\section*{Conventions and result}

The magnetic moment of a free Dirac electron is fixed by its energy and by the combination $\mathbf L+2\mathbf S$ of its orbital and spin angular momenta. We derive this twice, first by operator algebra and then by integrating the current of explicit spinors.

Set $\hbar=c=1$ until units are restored. The electron has mass $m>0$ and charge $q=-e$. Its Hamiltonian is $H=\boldsymbol\alpha\cdot\mathbf p+\beta m$, and in terms of the Pauli matrices $\boldsymbol\sigma$,
\begin{equation}
\boldsymbol\alpha=\begin{pmatrix}0&\boldsymbol\sigma\\ \boldsymbol\sigma&0\end{pmatrix},\qquad
\beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad
\boldsymbol\Sigma=\begin{pmatrix}\boldsymbol\sigma&0\\0&\boldsymbol\sigma\end{pmatrix}.
\end{equation}
The angular momenta are $\mathbf L=\mathbf r\times\mathbf p$ and $\mathbf S=\boldsymbol\Sigma/2$. Repeated indexes are summed. A normalised wave function $\psi(\mathbf r)$ carries the charge current $\mathbf j=q\,\psi^\dagger\boldsymbol\alpha\psi$, so its magnetic moment is
\begin{equation}
\boldsymbol\mu=\frac12\int\mathbf r\times\mathbf j\,d^3r=\frac q2\langle\mathbf A\rangle,\qquad \mathbf A=\mathbf r\times\boldsymbol\alpha .
\label{eq:moment}
\end{equation}

We work in momentum space, where $\mathbf r=i\nabla$ and $\nabla$ differentiates with respect to $\mathbf p$. With $E=\sqrt{p^2+m^2}$, the positive-energy solutions of $H\Psi=E\Psi$ are
\begin{equation}
\Psi(\mathbf p)=\begin{pmatrix}u\\v\end{pmatrix},\qquad
u=\sqrt{\frac{E+m}{2E}}\;\chi,\qquad
v=\frac{\boldsymbol\sigma\cdot\mathbf p}{E+m}\,u .
\label{eq:state}
\end{equation}
Here $\chi(\mathbf p)$ is a two-component spinor, and $\Psi^\dagger\Psi=\chi^\dagger\chi$. We take $\chi$ to be smooth, rapidly decreasing together with its derivatives, and normalised to $\int\chi^\dagger\chi\,d^3p=1$. Both routes will show that such a packet obeys
\begin{equation}
\langle\mathbf r\times\boldsymbol\alpha\rangle=\Big\langle\frac{\mathbf L+2\mathbf S}{E}\Big\rangle .
\label{eq:packet}
\end{equation}

A \emph{monoenergetic beam} means here the limit of packets whose energy range shrinks to one value $E_0$, while the norm of $(L_i+2S_i)\Psi$ stays bounded for the component $i$ considered. The Cauchy--Schwarz inequality then lets us replace $1/E$ by $1/E_0$:
\begin{equation}
\langle\mathbf r\times\boldsymbol\alpha\rangle=\frac{\langle\mathbf L+2\mathbf S\rangle}{E_0},\qquad
\boldsymbol\mu=\frac{q}{2E_0}\langle\mathbf L+2\mathbf S\rangle .
\label{eq:mono}
\end{equation}

A \emph{spin-polarised vortex beam} along $z$ has, in spherical momentum coordinates $(p,\theta,\phi)$,
\begin{equation}
\chi=f(p,\theta)\,e^{i\ell\phi}\,w_s,\qquad \sigma_z w_s=2s\,w_s,\qquad s=\pm\tfrac12 ,
\label{eq:vortex}
\end{equation}
with integer $\ell$ and the constant spinors $w_{1/2}=(1,0)^T$ and $w_{-1/2}=(0,1)^T$. Define
\begin{equation}
\Delta(p,\theta)=\Big(1-\frac mE\Big)\sin^2\theta=\frac{p^2\sin^2\theta}{E(E+m)} .
\end{equation}
When $|f|^2$ concentrates at the energy $E_0$ and on a cone of half-angle $\theta_0$, both routes give
\begin{equation}
\mu_z=\frac{q}{2E_0}\,(\ell+2s-\Delta_0 s),\qquad
\Delta_0=\Big(1-\frac m{E_0}\Big)\sin^2\theta_0 .
\label{eq:result}
\end{equation}

\section*{Route 1: operator algebra}

\subsection*{The anticommutator}

The Dirac matrices and the canonical variables satisfy
\begin{equation}
\{\beta,\alpha_k\}=0,\qquad
\alpha_j\alpha_k=\delta_{jk}+i\epsilon_{jkn}\Sigma_n,\qquad
[r_j,p_n]=i\delta_{jn},
\label{eq:algebra}
\end{equation}
where $\{X,Y\}=XY+YX$. The first relation removes the mass term from $\{H,r_j\alpha_k\}$. In the kinetic term, substitute $p_nr_j=r_jp_n-i\delta_{jn}$:
\begin{equation}
\{H,r_j\alpha_k\}=\alpha_n\alpha_k\,p_nr_j+\alpha_k\alpha_n\,r_jp_n
=2r_jp_k-i\alpha_j\alpha_k .
\end{equation}
Contract with $\epsilon_{ijk}$ and use $\epsilon_{ijk}\alpha_j\alpha_k=2i\Sigma_i$. The result is
\begin{equation}
\{H,\mathbf r\times\boldsymbol\alpha\}=2(\mathbf L+\boldsymbol\Sigma)=2(\mathbf L+2\mathbf S).
\label{eq:anti}
\end{equation}
The double weight of the spin thus comes from the commutator of position and momentum together with the product rule of the $\alpha$ matrices.

\subsection*{The expectation value}

To remove $H$ from the left side for a packet that contains a range of energies, introduce a parameter $\tau\ge0$ and define
\begin{equation}
\Psi_\tau=e^{-\tau E}\Psi,\qquad
\mathbf G(\tau)=\langle\Psi_\tau|\mathbf A|\Psi_\tau\rangle .
\end{equation}
Since $\partial_\tau\Psi_\tau=-H\Psi_\tau$ and $H$ is Hermitian, Eq.~\eqref{eq:anti} gives
\begin{equation}
\frac{d\mathbf G}{d\tau}=-\langle\Psi_\tau|\{H,\mathbf A\}|\Psi_\tau\rangle
=-2\big\langle e^{-2\tau E}(\mathbf L+2\mathbf S)\big\rangle .
\end{equation}
The last step uses the fact that $E$, a scalar function of $|\mathbf p|$, commutes with $\mathbf L$ and $\mathbf S$.

At $\tau=0$ we have $\mathbf G=\langle\mathbf A\rangle$. As $\tau\to\infty$, $\mathbf G$ vanishes, because $E\ge m>0$ and the derivative in $\mathbf r$ brings down at most one power of $\tau$. Integrating over $\tau$ with $\int_0^\infty2e^{-2\tau E}d\tau=1/E$ yields Eq.~\eqref{eq:packet}, and hence Eq.~\eqref{eq:mono}. The time-evolution factor $e^{-iEt}$ also commutes with $\mathbf L+2\mathbf S$, so the moment is constant in time.

\subsection*{The vortex beam}

Inserting Eq.~\eqref{eq:vortex} into Eq.~\eqref{eq:state} gives
\begin{equation}
\Psi=\frac{f\,e^{i\ell\phi}}{\sqrt{2E(E+m)}}
\begin{pmatrix}(E+m)\,w_s\\ 2s\,p\cos\theta\;w_s+p\sin\theta\;e^{2is\phi}\,w_{-s}\end{pmatrix}.
\end{equation}
With $L_z=-i\partial_\phi$, the terms containing $w_s$ have $(L_z,S_z)=(\ell,s)$. The term containing $w_{-s}$ has $(L_z,S_z)=(\ell+2s,-s)$, and its share of the probability at given $\mathbf p$ is
\begin{equation}
\frac{p^2\sin^2\theta}{2E(E+m)}=\frac\Delta2 .
\end{equation}
Weight the two pairs of eigenvalues by $1-\Delta/2$ and $\Delta/2$, and let the packet concentrate at $E_0$ and $\theta_0$:
\begin{equation}
\langle L_z\rangle=\ell+\Delta_0s,\qquad \langle S_z\rangle=s-\Delta_0s .
\end{equation}
An amount $\Delta_0s$ has moved from spin to orbit, and the sum remains $\ell+s$. Spin counts twice in the moment and orbit once, so $\langle L_z+2S_z\rangle=\ell+2s-\Delta_0s$. Equation~\eqref{eq:mono} now gives Eq.~\eqref{eq:result}.

\section*{Route 2: direct integration of the current}

\subsection*{Reduction to two components}

This route evaluates Eq.~\eqref{eq:moment} without the anticommutator. The matrix $\boldsymbol\alpha$ couples $u$ to $v$, and $\mathbf r\times\boldsymbol\sigma$ is Hermitian, so the two cross terms are complex conjugates. Eliminating $v$ by Eq.~\eqref{eq:state},
\begin{equation}
\langle A_i\rangle=2\,\mathrm{Re}\int\frac{u^\dagger(\boldsymbol\sigma\cdot\mathbf p)(\mathbf r\times\boldsymbol\sigma)_i\,u}{E+m}\,d^3p .
\end{equation}
Use $\sigma_n\sigma_k=\delta_{nk}+i\epsilon_{nka}\sigma_a$, the contraction $\epsilon_{ijk}\epsilon_{nka}=\delta_{ia}\delta_{jn}-\delta_{in}\delta_{ja}$, and $\mathbf r=i\nabla$:
\begin{equation}
(\boldsymbol\sigma\cdot\mathbf p)(\mathbf r\times\boldsymbol\sigma)_i
=L_i-\sigma_i\,\mathbf p\cdot\nabla+p_i\,\boldsymbol\sigma\cdot\nabla .
\end{equation}
Write $\mathbf b=u^\dagger\boldsymbol\sigma u$ and $\partial_n=\partial/\partial p_n$. Then $2\,\mathrm{Re}(u^\dagger\sigma_a\partial_nu)=\partial_nb_a$. The integral containing $L_i$ is real, because $L_i$ is Hermitian and commutes with $E$. Therefore
\begin{equation}
\langle A_i\rangle=\int\frac{2u^\dagger L_iu-\mathbf p\cdot\nabla b_i+p_i\,\nabla\cdot\mathbf b}{E+m}\,d^3p .
\label{eq:reduced}
\end{equation}

\subsection*{Integration by parts}

From $\partial_nE=p_n/E$ and $p^2=(E-m)(E+m)$ we obtain
\begin{equation}
\partial_n\frac{p_i}{E+m}=\frac{\delta_{in}}{E+m}-\frac{p_ip_n}{E(E+m)^2},\qquad
\nabla\cdot\frac{\mathbf p}{E+m}=\frac{2E+m}{E(E+m)} .
\end{equation}
Move the derivatives in Eq.~\eqref{eq:reduced} off $\mathbf b$. The rapid decrease of $\chi$ removes the boundary terms, leaving
\begin{equation}
\langle A_i\rangle=\int\frac{1}{E+m}\left[2u^\dagger L_iu+\frac{E+m}{E}\,b_i+\frac{p_i\,(\mathbf p\cdot\mathbf b)}{E(E+m)}\right]d^3p .
\end{equation}
Expressing $u$ through $\chi$ supplies a factor $(E+m)/2E$, so that
\begin{equation}
\langle\mathbf A\rangle=\int\frac{\chi^\dagger\mathbf K\chi}{E}\,d^3p,\qquad
\mathbf K=\mathbf L+\frac{E+m}{2E}\,\boldsymbol\sigma+\frac{\mathbf p\,(\boldsymbol\sigma\cdot\mathbf p)}{2E(E+m)} .
\label{eq:K}
\end{equation}

\subsection*{Identifying the operator}

Write $\mathbf L+2\mathbf S=\mathbf J+\mathbf S$, where $\mathbf J=\mathbf L+\mathbf S$. On $u$ and on $v$, $\mathbf J$ acts as $\mathbf L+\boldsymbol\sigma/2$, which commutes with the rotational scalars $E$ and $\boldsymbol\sigma\cdot\mathbf p$. Hence $\Psi^\dagger\mathbf J\Psi=\chi^\dagger(\mathbf L+\boldsymbol\sigma/2)\chi$. For the spin, the identity $(\boldsymbol\sigma\cdot\mathbf p)\,\boldsymbol\sigma\,(\boldsymbol\sigma\cdot\mathbf p)=2\mathbf p\,(\boldsymbol\sigma\cdot\mathbf p)-p^2\boldsymbol\sigma$ gives
\begin{equation}
\Psi^\dagger\mathbf S\Psi=\chi^\dagger\left[\frac{m}{2E}\,\boldsymbol\sigma+\frac{\mathbf p\,(\boldsymbol\sigma\cdot\mathbf p)}{2E(E+m)}\right]\chi .
\end{equation}
The two contributions add to $\chi^\dagger\mathbf K\chi$. Equation~\eqref{eq:K} is therefore Eq.~\eqref{eq:packet}, and its monoenergetic limit is Eq.~\eqref{eq:mono}.

\subsection*{The vortex beam}

For the state \eqref{eq:vortex}, $L_z\chi=\ell\chi$ and $w_s^\dagger\boldsymbol\sigma w_s=2s\,\hat{\mathbf z}$. Then
\begin{equation}
\chi^\dagger K_z\chi=|f|^2\left[\ell+s\,\frac{E+m}{E}+s\,\frac{E-m}{E}\cos^2\theta\right]
=|f|^2(\ell+2s-\Delta s).
\end{equation}
Insert this in Eq.~\eqref{eq:K}, multiply by $q/2$ and let $|f|^2$ concentrate at $E_0$ and $\theta_0$. This gives Eq.~\eqref{eq:result} again.

\section*{What each route assumes}

\textbf{Shared premises.} Both routes treat one free particle of positive energy, with the current $q\,\psi^\dagger\boldsymbol\alpha\psi$ and no added anomalous-moment term. Both average over all space with a normalised packet before taking the monoenergetic limit. Both define the labels $\ell$ and $s$ through $\chi$, that is, through the upper two components.

\textbf{Route 1} needs the algebra \eqref{eq:algebra}, so its operator identity holds in any representation of the Dirac matrices and for either sign of the energy. Passing to expectation values requires $H$ to be Hermitian between $\Psi_\tau$ and $\mathbf A\Psi_\tau$, which means that no surface term survives in position space. Positive energy makes $\mathbf G$ decay. Explicit spinors enter at the vortex step.

\textbf{Route 2} needs the explicit spinors \eqref{eq:state} from the start. It also needs a three-dimensional momentum integral without boundary terms, in which $E$ varies under the derivatives. It obtains the vortex moment from $\mathbf K$ without finding $\langle L_z\rangle$ and $\langle S_z\rangle$ separately.

\textbf{The definition of the average matters.} Consider instead a stationary wave of the single energy $E_0$, extending without end along $z$, and average it over one plane of constant $z$. Give it the form \eqref{eq:vortex}, with $p_z=(E_0^2-m^2-p_\perp^2)^{1/2}$ and a smooth amplitude that vanishes before $p_z$ reaches zero. The phase $e^{ip_zz}$ is absorbed in $f$.

The $z$ component of Eq.~\eqref{eq:reduced} contains no derivative with respect to $p_z$, since those terms cancel. By Parseval's theorem it carries over to the plane, as an integral over the transverse momentum $\mathbf p_\perp$. Now $b_x=b_y=0$, $b_z=2s\,u^\dagger u$, and the denominator is constant. With $\int\chi^\dagger\chi\,d^2p_\perp=1$, integration by parts gives
\begin{equation}
\langle A_z\rangle_{\mathrm{plane}}
=\int\frac{2\ell\,u^\dagger u-2s\,\mathbf p_\perp\cdot\nabla_\perp(u^\dagger u)}{E_0+m}\,d^2p_\perp
=\frac{\ell+2s}{E_0}.
\end{equation}
The term $-\Delta_0s$ in Eq.~\eqref{eq:result} thus belongs to the total moment of a packet. It is absent from the moment per electron in a cross-section of this stationary wave.

\section*{A vortex probe for an Fe film}

With units restored and $\mu_B=e\hbar/2m$, Eq.~\eqref{eq:result} reads
\begin{equation}
\mu_z=-\mu_B\,\frac{mc^2}{E_0}\,(\ell+2s-\Delta_0s),\qquad
\Delta_0=\Big(1-\frac{mc^2}{E_0}\Big)\sin^2\theta_0 .
\end{equation}
Take a probe with $\ell=1$ and kinetic energy 200 keV, travelling in vacuum towards an Fe film that serves as the magnetic layer of a memory stack. The total energy is $E_0=711$ keV, so $mc^2/E_0=0.7187$. An assumed cone half-angle of $\theta_0=0.02$ rad gives $\Delta_0=0.000113$.

For $s=+\tfrac12$, orbit and spin add, and the model probe has $\mu_z=-1.437\,\mu_B$ per electron. Its magnitude is 0.675 times the spin moment of bulk bcc Fe, $2.13\,\mu_B$ per atom (compiled value, Ekholm 2018).

For $s=-\tfrac12$, the terms $\ell$ and $2s$ cancel. The $\Delta_0$ term remains and gives $\mu_z=-0.0000404\,\mu_B$.

In an equal mixture of the two polarisations, all terms proportional to $s$ average to zero. The mean moment is then $-\mu_B\,\ell\,mc^2/E_0=-0.719\,\mu_B$, independent of the cone angle.

The moment per electron, $-\mu_z/\mu_B$, is plotted against kinetic energy for $\ell=1$, with the probe's narrow cone of $\theta_0=0.02$ rad and with a wide cone of $\theta_0=\pi/3$. At low energy each polarisation starts from $\ell+2s$, and the factor $mc^2/E_0$ takes every curve towards zero at high energy. The $\Delta_0$ term is too small to see for the narrow cone, while for the wide cone it moves the two polarisations towards the mixture by equal amounts, most strongly at $E_0=2mc^2$.

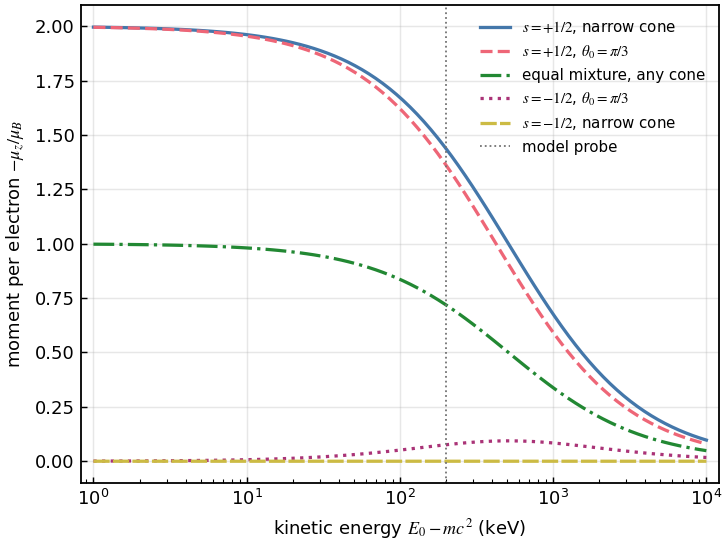

